\section*{Resistive instability of a dissolving p-silicon interface}

\textbf{Model and conventions.} Silicon fills $z<h(x,t)$ and electrolyte fills $z>h(x,t)$. Both are deep, uniform ohmic conductors with resistivities $\rho_s$ and $\rho_e$. A mean anodic current density $j>0$ flows along $+z$, from silicon to electrolyte, and is held fixed. The coordinate $z$ is measured from the moving mean front. Conduction is steady at each instant, and electrolyte fills the space left by dissolved silicon. The interfacial layers have zero thickness and are described by a differential resistance $r>0$ (ohm times area). The surface energy $\gamma>0$ is isotropic.

Each dissolved atom, of volume $\Omega$, takes $n$ elementary charges $q$ across the interface. The volume dissolved per unit charge is therefore
\begin{equation}
b=\frac{\Omega}{nq}.
\end{equation}
The front carries a small ripple $h=a(t)\cos kx$ with $k>0$. All steps keep terms of first order in $a$, and $\sigma=\dot a/a$ is the growth rate.

\subsection*{Problem 1. How does the front move, and what does curvature do?}

Write the normal current density as $J_n=j+J_1\cos kx$. Relate $\dot a$ to $J_1$. Then find the law that links $J_1$ to the potential drop $\Delta\phi=\phi_s-\phi_e$ across the interface.

\emph{Predict first:} does surface energy help or hinder dissolution at a silicon hilltop?

\textbf{Solution.} The front retreats into the silicon at speed $bJ_n$. The mean retreat $bj$ is already contained in the moving coordinate, so
\begin{equation}
\dot a=-bJ_1 .
\end{equation}
Let the curvature $\kappa$ be positive where silicon is convex. Removing a volume $\delta V$ there reduces the surface area by $\kappa\,\delta V$. A charge $\delta Q$ dissolves $\delta V=b\,\delta Q$ and so releases the surface energy $\gamma\kappa b\,\delta Q$. Per unit charge this is a voltage $b\gamma\kappa$ that assists dissolution. Surface energy helps at the hilltop.

Take the current to be an increasing function of the total drive $\Delta\phi+b\gamma\kappa$, with slope $1/r$ at the working point. If the flat front carries $j$ at the drop $V_0$, then
\begin{equation}
\Delta\phi=V_0+r(J_n-j)-b\gamma\kappa .
\end{equation}
For the ripple, $\kappa=-\partial^2h/\partial x^2=k^2a\cos kx$ to first order.

\subsection*{Problem 2. What fields does the ripple create?}

Find the potentials on both sides in terms of $J_1$.

\emph{Predict first:} how far from the front does the disturbance reach?

\textbf{Solution.} Steady conduction in a uniform medium obeys Laplace's equation. A disturbance proportional to $\cos kx$ that vanishes far from the front must decay as $e^{-k|z|}$, so its reach is $1/k$. Hence
\begin{align}
\phi_s&=V_0-\rho_s jz+A\,e^{kz}\cos kx,\\
\phi_e&=-\rho_e jz+B\,e^{-kz}\cos kx .
\end{align}
The current density is $-\nabla\phi/\rho$. The tilt of the front changes its normal component at second order, so the first-order part can be taken along $z$ at $z=0$. Charge conservation makes it equal on both sides:
\begin{equation}
J_1=-\frac{kA}{\rho_s}=\frac{kB}{\rho_e}.
\end{equation}
The amplitudes follow:
\begin{equation}
A=-\frac{\rho_sJ_1}{k},\qquad B=\frac{\rho_eJ_1}{k}.
\end{equation}

\subsection*{Problem 3. Does the ripple grow?}

Combine the interface law with the fields and obtain $\sigma$.

\emph{Predict first:} if $\rho_s>\rho_e$ and surface energy is left out, do hills or valleys dissolve faster?

\textbf{Solution.} Evaluate the potential drop at the displaced front $z=h$. The mean fields contribute $-(\rho_s-\rho_e)jh$, and the disturbances contribute $(A-B)\cos kx$. The interface law then gives
\begin{equation}
-(\rho_s-\rho_e)ja-\frac{\rho_s+\rho_e}{k}J_1=rJ_1-b\gamma k^2a .
\end{equation}
Pause here and solve for $J_1$ before reading on. The result is
\begin{equation}
J_1=-ka\,\frac{(\rho_s-\rho_e)j-\gamma bk^2}{\rho_s+\rho_e+rk}.
\end{equation}
With $\gamma=0$ and $\rho_s>\rho_e$, $J_1$ is negative for $a>0$. Hills then receive less current than valleys, so valleys deepen. Inserting $J_1$ into $\dot a=-bJ_1$ yields
\begin{equation}
\boxed{\;\sigma(k)=\frac{bk\left[(\rho_s-\rho_e)j-\gamma bk^2\right]}{\rho_s+\rho_e+rk}\;}
\end{equation}

\subsection*{Problem 4. Which ripples grow, and which grows fastest?}

Find the condition for instability, the growing band and the fastest mode.

\emph{Predict first:} can the interfacial resistance $r$ stabilise the front?

\textbf{Solution.} The denominator and the factor $bk$ are positive, so the bracket fixes the sign of $\sigma$. If $\rho_s\le\rho_e$, every ripple decays. If $\rho_s>\rho_e$, the ripples with $0<k<k_c$ grow, where
\begin{equation}
k_c=\sqrt{\frac{(\rho_s-\rho_e)j}{\gamma b}} .
\end{equation}
The flat front of unbounded lateral extent is thus unstable exactly when $\rho_s>\rho_e$. The resistance $r$ lowers the magnitude of every nonzero growth rate but leaves its sign and $k_c$ unchanged.

For the fastest mode, define
\begin{equation}
u=\frac{k}{k_c},\qquad \beta=\frac{rk_c}{\rho_s+\rho_e},\qquad
\sigma_0=\frac{b(\rho_s-\rho_e)jk_c}{\rho_s+\rho_e}.
\end{equation}
Then
\begin{equation}
\sigma=\sigma_0\,\frac{u(1-u^2)}{1+\beta u}.
\end{equation}
Setting the derivative to zero gives
\begin{equation}
1-3u_m^2-2\beta u_m^3=0 .
\end{equation}
The left side falls steadily from $1$ at $u=0$ to $-2-2\beta$ at $u=1$, so there is one root in the growing band. \emph{Next step:} use this cubic to eliminate $\beta$ from the growth rate. It gives $1+\beta u_m=(1-u_m^2)/(2u_m^2)$, and therefore
\begin{equation}
\sigma_m=2\sigma_0u_m^3 .
\end{equation}

\subsection*{Problem 5. Apply the result to p-Si in aqueous HF}

The silicon has $\rho_s=100$ ohm cm and carries $j=10$ mA/cm$^2$. The model uses these assumed parameters: $\rho_e=10$ ohm cm, $r=2.5$ ohm cm$^2$, $\gamma=1$ J/m$^2$, $\Omega=0.02$ nm$^3$ and $n=2$. Is the flat front unstable? Find the cutoff wavelength, the fastest wavelength and its growth time.

\emph{Predict first:} which of the listed numbers settle the question of stability?

\textbf{Solution.} The two resistivities settle it for $j>0$. Since $\rho_s>\rho_e$, the flat front is unstable. The driving field is
\begin{equation}
(\rho_s-\rho_e)j=0.900\ \mathrm{V/cm}.
\end{equation}
The cutoff wavelength is $2\pi/k_c=5.23$ $\mu$m. The resistance ratio is $\beta=273$, and the cubic gives $u_m=0.121$. The fastest ripple has the wavelength
\begin{equation}
\lambda_m=\frac{2\pi}{u_mk_c}=43.4\ \mu\mathrm{m}.
\end{equation}
Its amplitude grows by a factor $e$ in $1/\sigma_m=4.65 \times 10^{4}$ s. During that time the mean front retreats by $bj/\sigma_m=290$ $\mu$m.

The growth rate $\sigma$ is plotted against the wavenumber $k$ for the assumed $r=2.5$ ohm cm$^2$ and for half and twice that value, with $\rho_s=100$ ohm cm, $\rho_e=10$ ohm cm, $j=10$ mA/cm$^2$ and the other listed parameters held fixed. A larger $r$ lowers the maximum and moves it to smaller $k$, but all three curves cross zero at the same $k_c$.

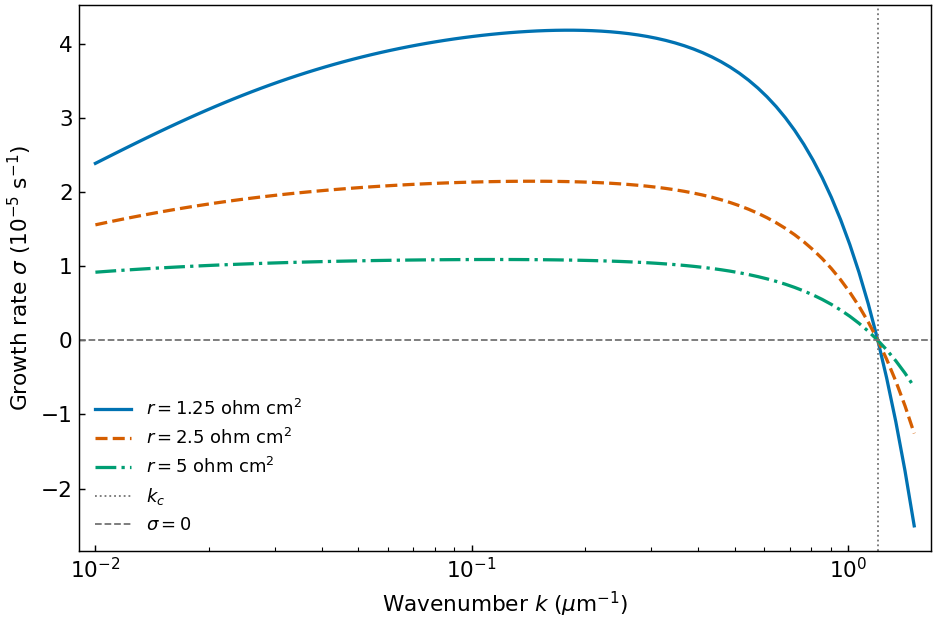

\textbf{Check the thin-layer premise.} Suppose the silicon side of the interface is a depletion layer with an assumed band bending $\psi=0.3$ V, and let the holes have an assumed mobility $\mu=450$ cm$^2$/(V s). For fully ionised, uniform doping $N$, the bulk resistivity gives $qN=1/(\mu\rho_s)$. The depletion approximation then gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon\varepsilon_0\psi}{qN}}=\sqrt{2\varepsilon\varepsilon_0\psi\mu\rho_s}=1.67\ \mu\mathrm{m},
\end{equation}
with the compiled static dielectric constant $\varepsilon=11.7$ (300 K; Ioffe Institute).

\emph{Predict:} which wavelength is at risk? A layer of zero thickness requires $kW\ll1$. At the fastest mode $kW=0.24$, while at the cutoff $kW=2.0$. The cutoff therefore lies outside the premise for this depletion layer, and its value belongs to the zero-thickness model.

The verdict of instability does not depend on that cutoff. For long ripples,
\begin{equation}
\lim_{k\to0}\frac{\sigma}{k}=\frac{b(\rho_s-\rho_e)j}{\rho_s+\rho_e}>0,
\end{equation}
and there $kW$ tends to zero. Within the deep-conductor model, the long ripples grow and the flat p-Si front is unstable.